\section*{Initial mound spacing from measured ripple gains}

A growing surface that carries an uphill current of atoms amplifies long ripples, while smoothing driven by curvature erases short ones. The wavelength that grows fastest sets the initial mound spacing. We derive this spacing from a model with two coefficients, infer both from ripple amplitudes, and carry the errors of the data through to the result.

\subsection*{The growth model}

Let $H(x,t)$ be the height, averaged over atomic steps, of a surface that varies along one direction $x$. Material arrives at a uniform, noise-free rate $F$ (thickness per time), nothing desorbs, and the film has constant density. Conservation of volume gives $H_t=F-j_x$, where $j$ is the surface current (volume per unit width and time) and the subscripts $x$ and $t$ denote partial derivatives. The deviation from flat growth, $h=H-Ft$, then obeys $h_t=-j_x$.

The model current has two parts. First, a step-edge (Ehrlich--Schwoebel) barrier hinders descent, so adatoms attach preferentially to the ascending step and move uphill on average. We take the slopes small enough for this current to be linear, $\nu h_x$ with $\nu>0$. Second, the chemical potential is taken proportional to $-h_{xx}$, so it is higher on crests than in valleys. The current down its gradient is $Kh_{xxx}$ with $K>0$. For constant $\nu$ and $K$,
\begin{equation}
j=\nu h_x+Kh_{xxx},\qquad h_t=-\nu h_{xx}-Kh_{xxxx}.
\label{eq:model}
\end{equation}

\subsection*{The fastest growing wavelength}

Equation~\eqref{eq:model} is linear, so each Fourier component evolves independently. Inserting $h=A_0e^{\omega t}\cos qx$, a ripple of wavelength $\lambda=2\pi/q$, gives the amplitude growth rate
\begin{equation}
\omega(q)=\nu q^2-Kq^4
=\omega_m\left[1-\left(\frac{q^2}{q_m^2}-1\right)^2\right],
\label{eq:rate}
\end{equation}
where completing the square defines $q_m^2=\frac12\nu/K$ and $\omega_m=\frac14\nu^2/K$. The rate peaks at $q_m$ and is negative for $q^2>\nu/K$. The fastest growing wavelength, its growth rate and the cutoff wavelength are therefore
\begin{equation}
\lambda_m=2\pi\sqrt2\,\sqrt{\frac{K}{\nu}},\qquad
\omega_m=\frac14\,\frac{\nu^2}{K},\qquad
\lambda_c=2\pi\sqrt{\frac{K}{\nu}}=\frac{\lambda_m}{\sqrt2}.
\label{eq:result}
\end{equation}
All ripples shorter than $\lambda_c$ decay.

The power spectrum, the squared amplitude at each $q$, is multiplied by $e^{2\omega t}$. Starting roughness with a flat spectrum thus develops a peak at $\lambda_m$, which we call the initial mound spacing. This spacing fixes the ratio $K/\nu$; separating the two coefficients requires a rate as well.

\subsection*{The data and the task}

The following values are made for the exercise and rounded as data are. They stand for Ge(001) homoepitaxy at 430~K with $F=0.1$~nm/s. The parameters inferred from them belong to the model and are not measured properties of germanium.

A surface with weak ripples is scanned before and after growth for $t=400$~s. At each of five wavelengths the gain $G_i$ is the final amplitude divided by the initial amplitude:
\begin{center}
\begin{tabular}{lccccc}
\hline
$\lambda_i$ (nm) & 65 & 80 & 100 & 140 & 200 \\
$G_i$ & 0.37 & 1.8 & 2.7 & 2.0 & 1.6 \\
\hline
\end{tabular}
\end{center}
Each gain has an independent relative standard error $\sigma$ of 5\,\%. Wavelengths and time are treated as free of error until the calibration step below. Assuming that Eq.~\eqref{eq:model} holds throughout the run, find $\nu$, $K$, $\lambda_m$ and $\omega_m$ with their standard errors.

\subsection*{Inferring the coefficients}

Since $G=e^{\omega t}$, taking logarithms makes the problem linear. Choose a reference length $L=100$~nm and set $y_i=\ln G_i$ and $u_i=(L/\lambda_i)^2$. Equation~\eqref{eq:rate} becomes
\begin{equation}
y=au-bu^2,\qquad
a=\nu t\left(\frac{2\pi}{L}\right)^2,\qquad
b=Kt\left(\frac{2\pi}{L}\right)^4,
\label{eq:linear}
\end{equation}
and Eq.~\eqref{eq:result} becomes $\lambda_m=L\sqrt{2b/a}$ and $\omega_m t=a^2/(4b)$.

To first order $\delta y_i=\delta G_i/G_i$, so every $y_i$ has the standard error $\sigma$ and the points carry equal weight. We minimise $\chi^2=\sum_i(y_i-au_i+bu_i^2)^2/\sigma^2$. With $S_n=\sum_i u_i^n$ and $Y_n=\sum_i u_i^n y_i$, setting the derivatives with respect to $a$ and $b$ to zero gives
\begin{equation}
S_2a-S_3b=Y_1,\qquad S_3a-S_4b=Y_2.
\end{equation}
The solution is
\begin{equation}
a=\frac{S_4Y_1-S_3Y_2}{D},\qquad
b=\frac{S_3Y_1-S_2Y_2}{D},\qquad
D=S_2S_4-S_3^2.
\label{eq:fit}
\end{equation}
By the Cauchy--Schwarz inequality, $D>0$ when at least two wavelengths differ.

The data give $S_1=5.6896$, $S_2=9.3663$, $S_3=18.222$, $S_4=38.415$, $Y_1=0.0296$ and $Y_2=-2.9318$. Hence $D=27.75$, $a=1.966$ and $b=1.009$. The minimum is $\chi^2=2.3$, against an expectation of 3 for a correct linear model with five points and two parameters.

\subsection*{Random errors}

Equation~\eqref{eq:fit} is linear in the data, so errors $\delta y_i$ produce
\begin{equation}
\delta a=\sum_i\frac{S_4u_i-S_3u_i^2}{D}\,\delta y_i,\qquad
\delta b=\sum_i\frac{S_3u_i-S_2u_i^2}{D}\,\delta y_i.
\label{eq:sens}
\end{equation}
Square and average these sums. Products of different $\delta y_i$ average to zero because the errors are independent. For $a$ this leaves $\sigma^2(S_4^2S_2-2S_4S_3^2+S_3^2S_4)/D^2=\sigma^2S_4/D$. The same steps for $\delta b^2$ and $\delta a\,\delta b$ complete the set:
\begin{equation}
\sigma_a^2=\frac{\sigma^2S_4}{D},\qquad
\sigma_b^2=\frac{\sigma^2S_2}{D},\qquad
\rho=\frac{\langle\delta a\,\delta b\rangle}{\sigma_a\sigma_b}=\frac{S_3}{\sqrt{S_2S_4}}.
\end{equation}
By Eq.~\eqref{eq:linear}, the relative errors of $\nu$ and $K$ are $e_\nu=\sigma_a/a$ and $e_K=\sigma_b/b$, here 3.0\,\% and 2.9\,\%. The inferred coefficients are
\begin{equation}
\nu=(1.25\pm0.04)\ \mathrm{nm^2/s},\qquad
K=(162\pm5)\ \mathrm{nm^4/s}.
\end{equation}
Their correlation is $\rho=0.961$: a fit that overestimates the uphill current tends to overestimate the smoothing too.

Logarithmic differentiation of Eq.~\eqref{eq:result} gives, to first order,
\begin{equation}
\frac{\delta\lambda_m}{\lambda_m}=\frac12\left(\frac{\delta b}{b}-\frac{\delta a}{a}\right),\qquad
\frac{\delta\omega_m}{\omega_m}=2\frac{\delta a}{a}-\frac{\delta b}{b}.
\label{eq:logs}
\end{equation}
Squaring and averaging yields the relative standard errors
\begin{equation}
e_\lambda=\frac12\sqrt{e_\nu^2+e_K^2-2\rho e_\nu e_K},\qquad
e_\omega=\sqrt{4e_\nu^2+e_K^2-4\rho e_\nu e_K}.
\end{equation}
These are 0.42\,\% and 3.3\,\%, so that
\begin{equation}
\lambda_m=(101.3\pm0.4)\ \mathrm{nm},\qquad
\omega_m=(0.00239\pm0.00008)\ \mathrm{s^{-1}}.
\end{equation}
The fastest ripple grows by a factor $e$ for every $F/\omega_m=42$~nm deposited. The cutoff, $\lambda_c=71.6$~nm, lies between the one decaying ripple and the four growing ones.

The fitted gain rises steeply through $G=1$ at $\lambda_c$, reaches a maximum of 2.6 at $\lambda_m$ and falls slowly back towards 1 at longer wavelengths. The curve shows $G=e^{\omega t}$ against the ripple wavelength, from Eq.~\eqref{eq:rate} with the inferred $\nu$ and $K$ and $t=400$~s; the points are the five gains used in the fit.

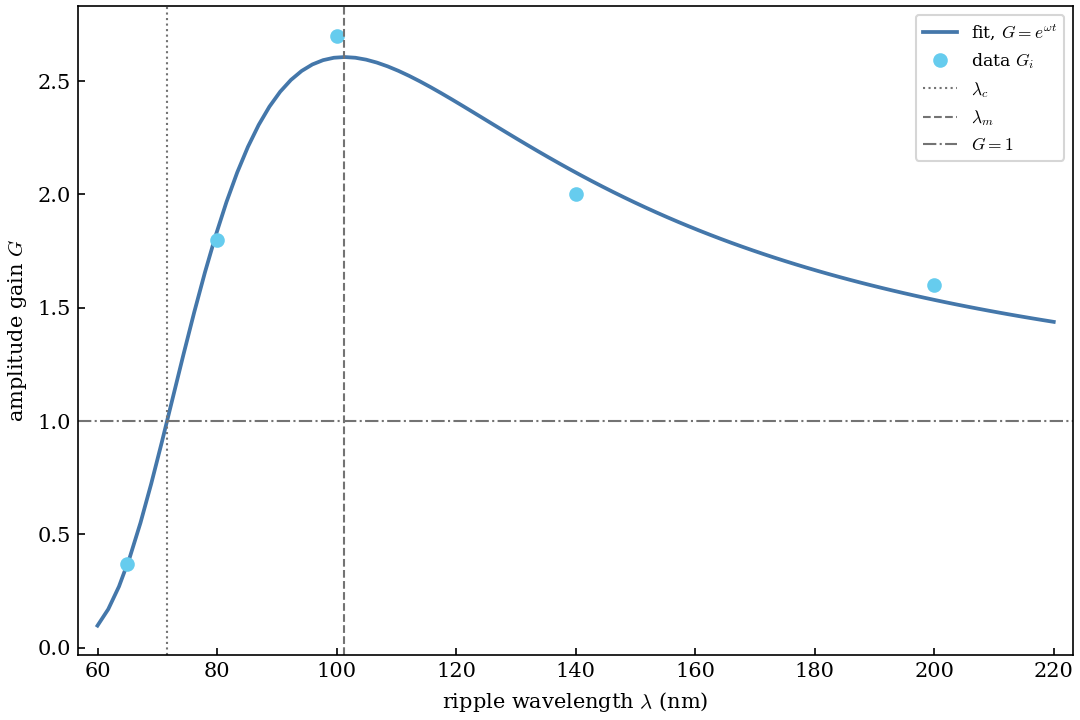

The spacing is better determined than either coefficient because their correlated errors largely cancel in the ratio. Omitting the correlation would give $e_\lambda=2.1\,\%$. The decaying ripple contributes to this precision: repeating the fit without it raises $e_\lambda$ to 1.3\,\%.

\subsection*{Calibration errors}

\emph{Time.} If the recorded time is too large by a factor $r$, then $a$ and $b$ are unchanged. The inferred $\nu$, $K$ and $\omega_m$ are divided by $r$, and $\lambda_m$ is unaffected.

\emph{Lateral scale.} If all wavelengths are read too large by a factor $s$, each $u_i$ is divided by $s^2$. The fit returns $\nu s^2$ and $Ks^4$, so $\lambda_m$ is multiplied by $s$ and $\omega_m$ is unaffected. A lateral scale error of 0.42\,\% therefore equals the random error of the spacing.

\emph{Height scale.} A factor common to both scans cancels in $G_i$. A drift by a factor $e^c$ between the scans adds $c$ to every $y_i$, and Eq.~\eqref{eq:sens} gives
\begin{equation}
\delta a=c\,\frac{S_4S_1-S_3S_2}{D},\qquad
\delta b=c\,\frac{S_3S_1-S_2^2}{D}.
\end{equation}
For an assumed drift $c$ of 5\,\%, Eq.~\eqref{eq:logs} shifts $\lambda_m$ by $-0.77\,\%$ and $\omega_m$ by $5.9\,\%$. Both shifts exceed the corresponding random errors in magnitude.

\subsection*{How sharply the spacing is selected}

The error $e_\lambda$ describes the position of the spectral peak. Its width follows from Eq.~\eqref{eq:rate}: for a flat starting spectrum, the power is half its peak value where $2\omega_m t\,(q^2/q_m^2-1)^2=\ln2$. Provided $2\omega_m t>\ln 2$, the two half-power wavelengths are
\begin{equation}
\lambda_\pm=\lambda_m\left(1\mp\sqrt{\frac{\ln2}{2\omega_m t}}\right)^{-1/2}.
\end{equation}
In this run $\omega_m t=0.958$, so the band extends from 80 to 160~nm. After 40~nm of growth, the model surface thus amplifies a broad band of wavelengths around the initial mound spacing of 101~nm. The band narrows as growth continues, for as long as the slopes remain small enough for Eq.~\eqref{eq:model} to hold.